The simplest atom that light can excite has one lower state and one upper state. In weak light its excited population, the fraction of time spent in the upper state, grows in proportion to the intensity. In strong light it levels off at one half, because the light drives the atom down as readily as up. Now give each level two states instead of one, as in a transition written $1/2\to1/2$, where both levels have angular momentum 1/2. How much of the simple behaviour survives, and up to what intensity can we still use plain proportionality?

The curves below are the exact steady solution for a model atom at rest, with no magnetic field, whose upper level decays only to this lower level, at a rate $\Gamma$. The Rabi frequency $\Omega$ measures the strength of the light's electric field, so $\Omega^2$ is proportional to intensity. The light is detuned from resonance by $\Delta=\Gamma/2$. The angle $\chi$ gives the polarization: $0^\circ$ is linear, $45^\circ$ is circular, and anything between is elliptical.

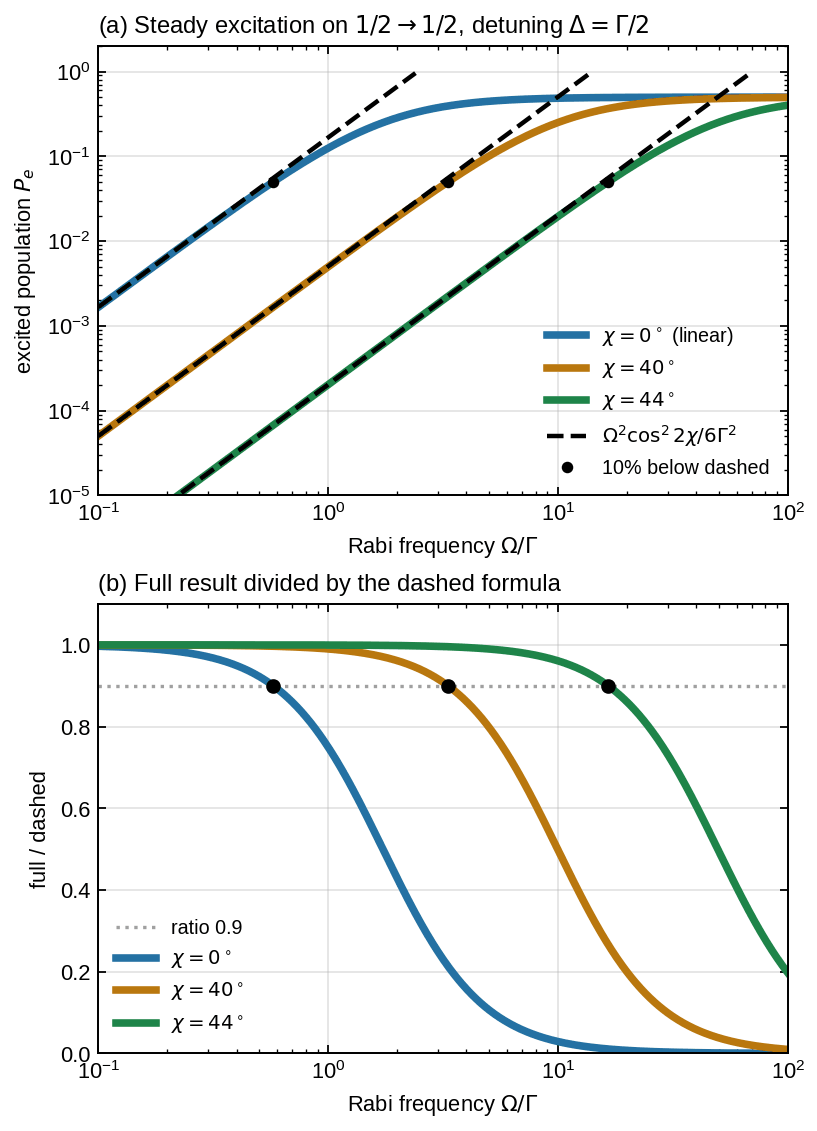

**What carries over.** In panel (a), each coloured curve starts along a straight dashed line that climbs two decades for every decade in $\Omega$. That is proportionality to intensity. Further right, the blue and orange curves bend over to the same ceiling as the two-state atom, and green is still on its way there.

The way the simple formula fails carries over too. The dashed lines treat the atom as if it were always in the lower level. In fact the net upward drive depends on the lower population minus the upper one, $(1-P_e)-P_e$, so

$$\frac{\text{full}}{\text{dashed}}=1-2P_e .$$

Test this with the black dots. Read their common height in panel (a), double it and subtract from one: you land on the dotted line in panel (b). The error of the simple formula is therefore set by how excited the atom is, whatever the polarization. If the excited population stays below the height of the dots, the formula is good to 10%.

**What changes.** The intensity needed to reach that height depends enormously on polarization. For a two-state atom at the same detuning, the 10% limit is $\Omega=\Gamma/3$. The blue dot sits further right, near $0.6\,\Gamma$, because in linear light each path upward has only $1/\sqrt3$ of the full coupling.

From the blue dot to the green one, $\Omega$ rises from $0.577\,\Gamma$ to $16.5\,\Gamma$, a factor of nearly 29. Intensity goes as the square of this factor, so the same excitation takes about 820 times more light.

The second lower state is responsible. Elliptical light is a mixture of two circular components, and each lower state can absorb only one of them. An atom excited by the stronger component may decay into the state that responds only to the weaker one, and there it waits. The closer the light is to circular, the feebler that weaker component and the longer the wait. At exactly $45^\circ$ it is gone: the atom ends in a state that cannot absorb, and the steady excitation is zero at any intensity. A two-state atom has no such hiding place.

**The working range.** For this detuning, use

$$P_e\approx\frac{\Omega^2\cos^2 2\chi}{6\,\Gamma^2}
\qquad\text{as long as}\qquad
\Omega\le\frac{0.58\,\Gamma}{\cos2\chi},$$

and the result will be at most about 10% too high. Try the limit for $\chi=40^\circ$, where $\cos80^\circ=0.17$, and compare your answer with the position of the orange dot.

If you need 1% accuracy, the excited population must be ten times smaller than at the dots. Since population grows as $\Omega^2$, that means staying about three times further down in $\Omega$.

So "weak light" has no single meaning for this atom. Follow the vertical grid line at $\Omega=10\,\Gamma$ in panel (b): one beam strength meets the green curve where the simple formula is still good to a few per cent, the orange curve where it is wrong by a factor of two, and the blue curve where it is useless.